# Light-by-light insertion: large logarithm and heavy-loop limit

## 1. Premises and conventions

Use Heaviside–Lorentz units with $\hbar=c=1$ and $e^2=4\pi\alpha$. The external lepton, called the muon, has mass $m$. The loop lepton has mass $M$ and charge $q$, with $q^2=e^2$.

Consider the six three-loop graphs in which a lepton loop has four photon vertices. Three photons end on the muon line, in all orders. The fourth is a weak, uniform, static field $\mathbf B$. Write the contribution of these graphs to $a=(g-2)/2$, and the corresponding energy shift, as

$$a_{\rm LbL}=\left(\frac{\alpha}{\pi}\right)^3A(m/M),\qquad E=-a_{\rm LbL}\,\boldsymbol\mu\cdot\mathbf B,\tag{1}$$

where $\boldsymbol\mu$ is the Dirac moment of the muon, of magnitude $e/2m$.

The tools are the Feynman–Kac formula, Wick's theorem and the expansion of Feynman graphs by momentum regions, which requires $M\ll m$ or $M\gg m$. Sections 2–7 derive the logarithm and its coefficient for $M\ll m$. Section 8 derives the power law for $M\gg m$. The remaining coefficients enter as a stated premise in Section 9.

## 2. The muon as a static source

Let $M\ll m$. For photon momenta $k\ll m$, expand the muon line in $k/m$. At leading order the muon propagator is $i/(\omega+i0)$, with $\omega$ the energy absorbed, and the vertex is the charge. Spin first enters at order $1/m$, through the magnetic coupling of $\boldsymbol\mu$.

The energy (1) is spin dependent and of order $1/m$. At order $(k/m)^0$ the anomaly therefore needs one magnetic (hyperfine) vertex and two Coulomb vertices. These vertices commute. Summed over the six orders, the two muon propagators give $(2\pi)^2\delta(\omega_1)\delta(\omega_2)$, so all three photons are static.

The loop lepton thus moves in classical fields. With its charge absorbed, the potential energy, vector potential and magnetic field of the muon are

$$V(\mathbf k)=\pm\frac{e^2}{k^2},\qquad \mathbf a(\mathbf k)=\frac{i\,\mathbf k\times\boldsymbol\lambda}{k^2},\qquad \mathbf h(\mathbf k)=\boldsymbol\lambda-\frac{\mathbf k(\mathbf k\cdot\boldsymbol\lambda)}{k^2},\tag{2}$$

where $\boldsymbol\lambda=q\boldsymbol\mu$. The uniform field is $\mathbf h_0=q\mathbf B$.

We need the term of the Dirac-sea energy that is quadratic in $V$ and linear in both $\boldsymbol\lambda$ and $\mathbf h_0$. By rotational invariance it is proportional to $\boldsymbol\lambda\cdot\mathbf h_0=e^2\boldsymbol\mu\cdot\mathbf B$, so we may replace

$$\lambda_i\,h_{0j}\to\tfrac13\,\delta_{ij}\,e^2\boldsymbol\mu\cdot\mathbf B.\tag{3}$$

## 3. Proper-time form of the sea energy

Let $\boldsymbol\pi$ be the kinetic momentum in the total magnetic field and $K=\boldsymbol\alpha\cdot\boldsymbol\pi+\beta M$. Up to a field-independent constant,

$$E=-\int\frac{d\omega}{2\pi}\,{\rm Tr}\ln(i\omega-V-K).$$

The matrix $\beta\gamma_5$ anticommutes with $K$, so $K\to-K$ leaves the determinant unchanged. Hence $E$ is half the same expression for the product

$$-(i\omega-V-K)(i\omega-V+K)=(\omega+iV)^2+\boldsymbol\pi^2+M^2-\boldsymbol\sigma\cdot(\mathbf h_0+\mathbf h)+i\boldsymbol\alpha\cdot\nabla V.$$

In the chiral representation $\boldsymbol\alpha=\pm\boldsymbol\sigma$. The two $2\times2$ blocks are exchanged by $(\omega,V)\to(-\omega,-V)$, so they contribute equally at order $V^2$. Keep one block and drop the factor $\tfrac12$. Its spin term is $-\boldsymbol\sigma\cdot\mathbf f$, with $\mathbf f=\mathbf h_0+\mathbf h-i\nabla V$.

Use $\ln X=-\int dT\,e^{-TX}/T+{\rm const}$. The Feynman–Kac formula turns the trace into an average over closed paths $\mathbf r_0+\mathbf y(\tau)$, $0\le\tau\le1$, with weight $\exp(-\int\dot{\mathbf y}^2d\tau/4T)$. The $\omega$ integral is Gaussian and leaves

$$E=\int\frac{dT}{T}\,\frac{e^{-M^2T}}{(4\pi T)^2}\int d^3r_0\left\langle e^{TS}\,e^{i(\Phi_0+\Phi)}\;{\rm tr}\,\mathcal P\,e^{T\int\boldsymbol\sigma\cdot\mathbf f\,d\tau}\right\rangle.\tag{4}$$

Here $\mathcal P$ puts later $\tau$ to the left, and

$$S=\int V^2d\tau-\left(\int V d\tau\right)^2,\qquad \Phi_0=\tfrac12\mathbf h_0\cdot\oint\mathbf y\times d\mathbf y,\qquad \Phi=\oint\mathbf a\cdot d\mathbf y.$$

Now measure lengths in units of $\sqrt T$. The factor $TV^2$ is invariant, the uniform field brings $T$, the dipole brings $T^{-1/2}$, and $d^3r_0/T^2$ brings $T^{-1/2}$. The powers cancel. The required term is thus a constant times $\int dT\,e^{-M^2T}/T$, which is the source of the logarithm. We compute the constant at $T=1$.

## 4. The path average

Give the Coulomb vertices momenta $\mathbf k_1,\mathbf k_2$ and the hyperfine vertex $\mathbf k_3$. The $\mathbf r_0$ integral sets $\mathbf k_1+\mathbf k_2+\mathbf k_3=0$. Define

$$z_j=k_j^2,\qquad c_3=\mathbf k_1\cdot\mathbf k_2=\tfrac12(z_3-z_1-z_2)\ \text{and cyclically},\qquad \mathbf N=\mathbf k_1\times\mathbf k_2.$$

Vector algebra gives

$$c_1+c_2=-z_3,\qquad c_3c_1=N^2+z_2c_2,\qquad N^2=-\tfrac12\sum_jc_jz_j,\tag{5}$$

together with the permutations of these relations.

Fix vertex 3 on the loop. Since vertices 1 and 2 are equivalent, take the cyclic order $1\to2\to3$ and double the result. Let $x_j$ be the length of the arc opposite vertex $j$. Then $x_1+x_2+x_3=1$ and $\int d\tau_1d\tau_2=2\int d^2x$, with $d^2x=dx_1dx_2$. Put

$$P=x_1x_2x_3,\qquad b_j=P/x_j,\qquad G_j=x_j(1-x_j).$$

The covariance of the path is $\langle y_i(\tau)y_j(0)\rangle=-\delta_{ij}|\tau|(1-|\tau|)+{\rm const}$. The three plane waves therefore average to $e^{-\Delta}$, with

$$\Delta=-\sum_jG_jc_j=\sum_jb_jz_j.$$

They also shift the mean velocity to $-2i\mathbf p_j$ on arc $j$, where $\mathbf p_3=x_2\mathbf k_1-x_1\mathbf k_2$ and cyclically. The mean path is a triangle with sides $-2ix_j\mathbf p_j$. Its area, and its velocity at vertex 3, give

$$\bar\Phi_0=-2P\,\mathbf h_0\cdot\mathbf N,\qquad \bar\Phi=-2ix_3\,\mathbf a\cdot\mathbf k_2=2x_3\,\boldsymbol\lambda\cdot\mathbf N/z_3.$$

There is also one Wick contraction between the two fluxes. With $\tau_3=0$ it equals

$$2i\,\mathbf h_0\cdot\Big(\mathbf a\times\int_0^1(2\tau-1)\,\mathbf p(\tau)\,d\tau\Big)=2i\,\mathbf h_0\cdot\big[\mathbf a\times(G_2\mathbf k_1+G_1\mathbf k_2)\big].$$

From here on apply (3) and omit the common factor $\tfrac13e^2\boldsymbol\mu\cdot\mathbf B\;V(\mathbf k_1)V(\mathbf k_2)\,e^{-\Delta}$. Then

$$-\langle\Phi_0\Phi\rangle\to Y=\frac{4(Px_3N^2+W)}{z_3},\qquad W=G_1c_1+G_2c_2,$$

$$\mathbf h_0\cdot\mathbf h\to2,\qquad(\mathbf h_0\cdot\mathbf k_1)(\mathbf h\cdot\mathbf k_2)\to-N^2/z_3.$$

In the spin factor, $-i\nabla V$ becomes $\mathbf k_jV$, and two such vertices carry a factor $\tfrac12$. Take a factor 2 out of the trace. Two spin vertices then give a scalar product. Three, in the order $1\to2\to3$, give $-i\,\mathbf f_1\cdot(\mathbf f_2\times\mathbf f_3)$. Four give the three pairings, with a minus sign for the crossed one.

The spin vertex $\mathbf h_0$ carries no momentum and can lie on any arc. In the triple product with $\mathbf k_1,\mathbf k_2$ the sign reverses when it lies on arc 3, which gives the weight $1-2x_3$. In the fourfold product, the pairing of $\mathbf h_0$ with vertex $j$ is crossed on arc $j$, which gives the weight $1-2x_j$. The terms of the required order are:

| Factors from (4) | Contribution |
|---|---|
| $S$, with $-\Phi_0\Phi$ or with spin vertices $\mathbf h_0,\mathbf h$ | $[\delta(\tau_1-\tau_2)-1](Y+2)$ |
| $-\Phi_0\Phi$, spin vertices $\mathbf k_1,\mathbf k_2$ | $\tfrac12c_3Y$ |
| $i\Phi_0$, spin vertices $\mathbf k_1,\mathbf k_2,\mathbf h$ | $-PN^2$ |
| $i\Phi$, spin vertices $\mathbf k_1,\mathbf k_2,\mathbf h_0$ | $x_3(1-2x_3)N^2/z_3$ |
| four spin vertices | $(1-2x_3)c_3-x_3N^2/z_3$ |

The delta function lives on the edge $x_3=0$. There $x_1=u$, $x_2=1-u$, $\Delta=Gz_3$ and $Y=-4G$, with $G=u(1-u)$. The other terms add up to $Q/z_3$, where

$$Q=(2c_3-4)(Px_3N^2+W)-2z_3+(1-2x_3)c_3z_3-2x_3^2N^2-PN^2z_3.\tag{6}$$

Define the momentum integral

$$I[X]=64\pi^3\int\frac{d^3k_1\,d^3k_2}{(2\pi)^6}\,\frac{X\,e^{-\Delta}}{z_1z_2z_3}.$$

Collect $1/16\pi^2$ from (4), 2 from the trace, $\tfrac13$ from (3) and $e^6=64\pi^3\alpha^3$. Comparison with (1) gives

$$a_{\rm LbL}=-\frac{\alpha^3J}{24\pi^2}\int\frac{dT}{T}e^{-M^2T},\qquad J=\int_0^1du\,(2-4G)\,I[z_3]_{\rm edge}+2\int d^2x\;I[Q].\tag{7}$$

## 5. Momentum integrals

Treat the $b_j$ as independent, and let $U=b_1b_2+b_2b_3+b_3b_1$. The Gaussian integral is $I[z_1z_2z_3]=U^{-3/2}$. Dividing by $z_j$ amounts to integrating over $b_j$ up to infinity. Two such integrations give

$$I[z_2z_3]=\frac{2}{(b_2+b_3)\sqrt U},\qquad I[z_3]=\frac{4\theta_3}{b_3},\tag{8}$$

where $\theta_j=\arctan t_j$ and $t_j=b_j/\sqrt U$. Since $t_1t_2+t_2t_3+t_3t_1=1$, the three angles add up to $\pi/2$. On the edge $b_1=b_2=0$ and $b_3=G$, so $I[z_3]_{\rm edge}=2\pi/G$.

Multiplying by $c_3$ amounts to applying $\tfrac12(\partial_{b_1}+\partial_{b_2}-\partial_{b_3})$. This operator sends $\theta_3$ to $-1/(2\sqrt U)$. With (5),

$$I[c_jz_j]=-2D_j,\qquad I[N^2]=D_1+D_2+D_3,\qquad D_j=\frac{t_j-\theta_j}{b_j^2}.\tag{9}$$

After the angular integrations, $d^3k_1d^3k_2=\pi^2dz_1dz_2dz_3$ on the cone $N^2\ge0$. Also $\partial N^2/\partial z_3=-c_3$, and $N^2$ vanishes on the boundary. Integration by parts in $z_3$ gives $I[c_3z_3]=-b_3I[N^2z_3]$, so

$$I[N^2z_j]=2D_j/b_j.\tag{10}$$

For the actual values $b_j=P/x_j$ we have $U=P$.

## 6. Relabelling and the common cutoff

Smear the source by a factor $e^{-\eta(z_1+z_2+z_3)}$, and let $\eta\to0$ at the end. This factor and the measure $d^2x$ are symmetric in the three labels. Each term may therefore be relabelled so that it contains $\theta_3$ or $D_3$.

Write $x=x_3$ and $s=1-x$, and drop the index 3 from $b,t,\theta,D$. Split (6) by means of (5), and use (8)–(10) with $G_1+G_2=xs+2b$:

| Part of $Q$ | Its integral $I$, relabelled |
|---|---|
| $-4W-2z_3$ | $32\theta-8\theta/b$ |
| $2G_2c_1z_1+2G_1c_2z_2+(1-2x_3)c_3z_3$ | $-2(2xs+4b+1-2x)D$ |
| $[2(G_1+G_2)-4Px_3-2x_3^2]N^2$ | $[12(b+xs)-4xb-2]D$ |
| $PN^2(2x_3c_3-z_3)$ | $-4xsD$ |

The coefficients of $D$ add up to $-4s(s-b)$. Hence

$$J=2\pi\int du\left(\frac2G-4\right)+2\int d^2x\left[32\theta-\frac{8\theta}{b}+\frac{4s(t-\theta)}{b}-\frac{4s^2(t-\theta)}{b^2}\right].\tag{11}$$

At $\eta=0$ the first and last terms diverge logarithmically where all three vertices meet: at $u\to0,1$ and at the corners $x_1\to1$, $x_2\to1$. Cut them by $\epsilon<u<1-\epsilon$ and $x>\epsilon$. We must show that the omitted pieces cancel.

For small $\epsilon$ these pieces come from momenta with $z_j$ of order $1/\epsilon$ or larger, and $\Delta$ is linear in the small arcs. Do their parameter integrals first, at fixed momenta. The two ends of the edge give

$$4z_3\int_0^\epsilon du\,e^{-uz_3}=4(1-e^{-\epsilon z_3}).$$

By (9), the singular term in the interior is $4s^2I[c_3z_3]$. Near $x_1=1$ we have $\Delta=x_3z_2+x_2z_3$, and the omitted piece is

$$4c_3z_3\int_0^\infty dx_2\int_0^\epsilon dx_3\,e^{-\Delta}=\frac{4c_3}{z_2}(1-e^{-\epsilon z_2}).$$

The corner $x_2=1$ gives the same with $z_1$ in place of $z_2$. Relabel both so that the exponent contains $z_3$. The three pieces then add up to

$$4(1-e^{-\epsilon z_3})\,\frac{z_3+c_1+c_2}{z_3}=0$$

by (5). So $J$ is the limit $\epsilon\to0$ of (11) with this cut.

## 7. Parameter integrals and the logarithm

Put $x_1=sv$, $x_2=s(1-v)$ and $\xi=v(1-v)$. Then $d^2x=s\,ds\,dv$, $b=s^2\xi$ and $t=\rho\sqrt\xi$, with $\rho=s/\sqrt x$. Start from

$$\int_0^1\frac{dv}{\sqrt\xi\,(1+\rho^2\xi)}=\frac{\pi}{\sqrt{1+\rho^2/4}}.$$

The left side is the $\rho$ derivative of $\int dv\,\theta/\xi$. Multiplied by $\rho^2$, it is the $\rho$ derivative of $\int dv\,(t-\theta)/\xi^2$. Integrate from $\rho=0$ with $\rho=2\sinh\varphi$, so that $\varphi=-\tfrac12\ln x$:

$$\int_0^1\frac{\theta}{\xi}dv=-\pi\ln x,\qquad\int_0^1\frac{t-\theta}{\xi}dv=\pi(\rho+\ln x),$$

$$\int_0^1\frac{t-\theta}{\xi^2}dv=\pi\left(\frac1x-x+2\ln x\right).$$

The first interior term of (11) follows from symmetry, since the angles add up to $\pi/2$ and the parameter triangle has area $\tfrac12$. The others follow from the integrals above and $\int_0^1dx\,\ln x/(1-x)=-\pi^2/6$. As $\epsilon\to0$,

$$\int d^2x\,\theta=\frac{\pi}{12},\qquad\int d^2x\,\frac\theta b=\frac{\pi^3}{6},\qquad\int d^2x\,\frac{s(t-\theta)}{b}=\frac\pi3,$$

$$\int_{x>\epsilon}d^2x\,\frac{s^2(t-\theta)}{b^2}=\pi\left(\ln\frac1\epsilon+1-\frac{\pi^2}{3}\right).$$

In the interior part of (11), the terms in $\pi^3$ cancel and so do the constants, leaving $-8\pi\ln(1/\epsilon)$. The edge gives $8\pi\ln(1/\epsilon)-8\pi$. Therefore

$$J=-8\pi.$$

The static expansion requires $T\gg1/m^2$. Cut the proper-time integral in (7) at $T=1/m^2$:

$$a_{\rm LbL}=\frac{\alpha^3}{3\pi}\int_{1/m^2}^\infty\frac{dT}{T}e^{-M^2T}+\dots=\frac{2\alpha^3}{3\pi}\ln\frac mM+\dots$$

A different cut of order $1/m^2$ changes the constant. The region $T\lesssim1/m^2$ contributes a constant as $M\to0$, because there $e^{-M^2T}\to1$. Corrections to the static limit at large $T$ carry powers of $1/(m\sqrt T)$, up to logarithms, so their integrals converge at large $T$ without the factor $e^{-M^2T}$. None of these changes the coefficient of the logarithm. For $M/m\to0$,

$$\boxed{A=\frac{2\pi^2}{3}\ln\frac mM+C_0+\dots}\tag{12}$$

with $C_0$ a pure number. The factor $\pi^2$ comes from the two static Coulomb photons: the coefficient of the logarithm in $a_{\rm LbL}$ is $\tfrac23(\alpha/\pi)\,\alpha^2$, with $\alpha$ in place of $\alpha/\pi$ for each of them.

## 8. The heavy loop

Now let $M\gg m$. For photon momenta $k\ll M$ the loop can be expanded in $k$. Multiply the terms of the table in Section 4 by $e^{-\Delta}$, expand, and integrate over $\tau_1$ and $\tau_2$. The order $k^0$ cancels, and the order $k^2$ is

$$-\frac1{45}\left(8c_3+\frac{14N^2}{z_3}\right).$$

With $T$ restored, its coefficient in (4) is $(1/8\pi^2)\int dT\,Te^{-M^2T}=1/(8\pi^2M^4)$. The product is the corresponding term of $-\mathcal L$ for the Euler–Heisenberg Lagrangian

$$\mathcal L=\frac{(\mathbf E^2-\mathbf H^2)^2+7(\mathbf E\cdot\mathbf H)^2}{360\pi^2M^4},\qquad\mathbf E=-\nabla V,\quad\mathbf H=\mathbf h_0+\mathbf h.$$

Soft photons thus contribute at order $M^{-4}$.

In a general region, the lines with momenta of order $M$ form a subgraph that contains the loop and shrinks to a local operator. An operator of dimension $d$ has a coefficient proportional to $M^{4-d}$. Two symmetries restrict it. By gauge invariance, each soft photon attached to the loop, including the external one, enters through its field strength $F$. By chiral symmetry at $m=0$, a muon bilinear that flips chirality carries a factor $m$, which we count in $d$. With $\psi$ the muon field, the cases are:

| Hard subgraph | Lowest operators | $d$ |
|---|---|---|
| loop alone | $F^4$ | 8 |
| loop, two photons and the muon line between them | $m\bar\psi\psi FF$, $\bar\psi\gamma\partial\psi FF$ | 8 |
| whole graph | $m\bar\psi\sigma^{\mu\nu}\psi F_{\mu\nu}$, $\bar\psi\gamma\partial\psi F$ | 6 |

In a uniform field the Dirac equation reduces the second operator of the last row to the first. The order $M^{-2}$ therefore comes from the wholly hard region. A factor $\ln(M/m)$ would need a second region of the same order, and the table has none.

The hard region thus gives a pure number times $e\alpha^3(m/M^2)\,\bar\psi\sigma^{\mu\nu}\psi F_{\mu\nu}$. The anomaly is defined by a coefficient of magnitude $ea/4m$ for the same operator. For $m/M\to0$,

$$\boxed{A=C_h\left(\frac mM\right)^2+\dots}\tag{13}$$

with $C_h$ a pure number. One factor $m$ comes from the chirality flip, the other from the definition of the magneton.

## 9. The remaining coefficients

The numbers $C_0$ and $C_h$ involve the regions in which all momenta are of the order of the larger mass. As a last premise we take them, with the term linear in $M/m$, from the analytic evaluation of the six graphs by Laporta and Remiddi (1993); they are not derived here:

$$C_0=\frac{59\pi^4}{270}-3\zeta(3)-\frac{10\pi^2}{3}+\frac23,\qquad C_h=\frac32\zeta(3)-\frac{19}{16},$$

$$C_1=\frac{4\pi^2}{3}\ln\frac mM-\frac{196\pi^2}{3}\ln2+\frac{424\pi^2}{9}.$$

With (12) and (13), the two limits at order $\alpha^3$ are

$$a_{\rm LbL}=\left(\frac\alpha\pi\right)^3\left[\frac{2\pi^2}{3}\ln\frac mM+C_0+\frac MmC_1+\dots\right],\qquad M\ll m,\tag{14}$$

$$a_{\rm LbL}=\left(\frac\alpha\pi\right)^3\left(\frac mM\right)^2\left[\frac32\zeta(3)-\frac{19}{16}\right]+\dots,\qquad M\gg m.\tag{15}$$

## 10. Illustration: the electron loop in the muon anomaly

Model the muon and the electron by an assumed mass ratio $m/M$ = 207, for which $\ln(m/M)$ = 5.333. The constant is $C_0$ = -14.55. The successive approximations in (14) are:

| Terms kept | $A$ |
|---|---|
| logarithm | 35.09 |
| logarithm and $C_0$ | 20.54 |
| logarithm, $C_0$ and $(M/m)C_1$ | 20.96 |

With these three terms, the electron loop of the model contributes $a_{\rm LbL}$ = 2.63 × 10⁻⁷ to the muon anomaly.

The logarithm alone is compared with the two further approximations in (14) in the figure, which shows $A$ against $m/M$ on a logarithmic axis. The constant $C_0$ lowers the straight line by 14.55 at every mass ratio and leaves its slope $2\pi^2/3$ in $\ln(m/M)$ unchanged. The term $(M/m)C_1$ lifts the curve at the smaller ratios and dies away as $m/M$ grows; at the marked value $m/M$ = 207 it supplies only 2.0% of the three-term sum.

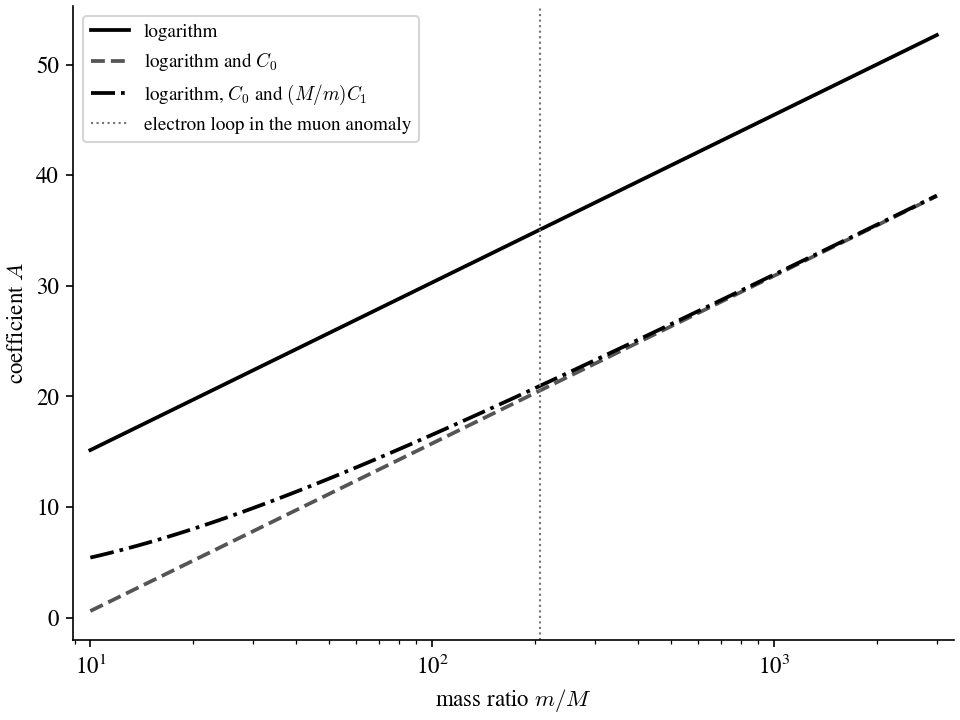

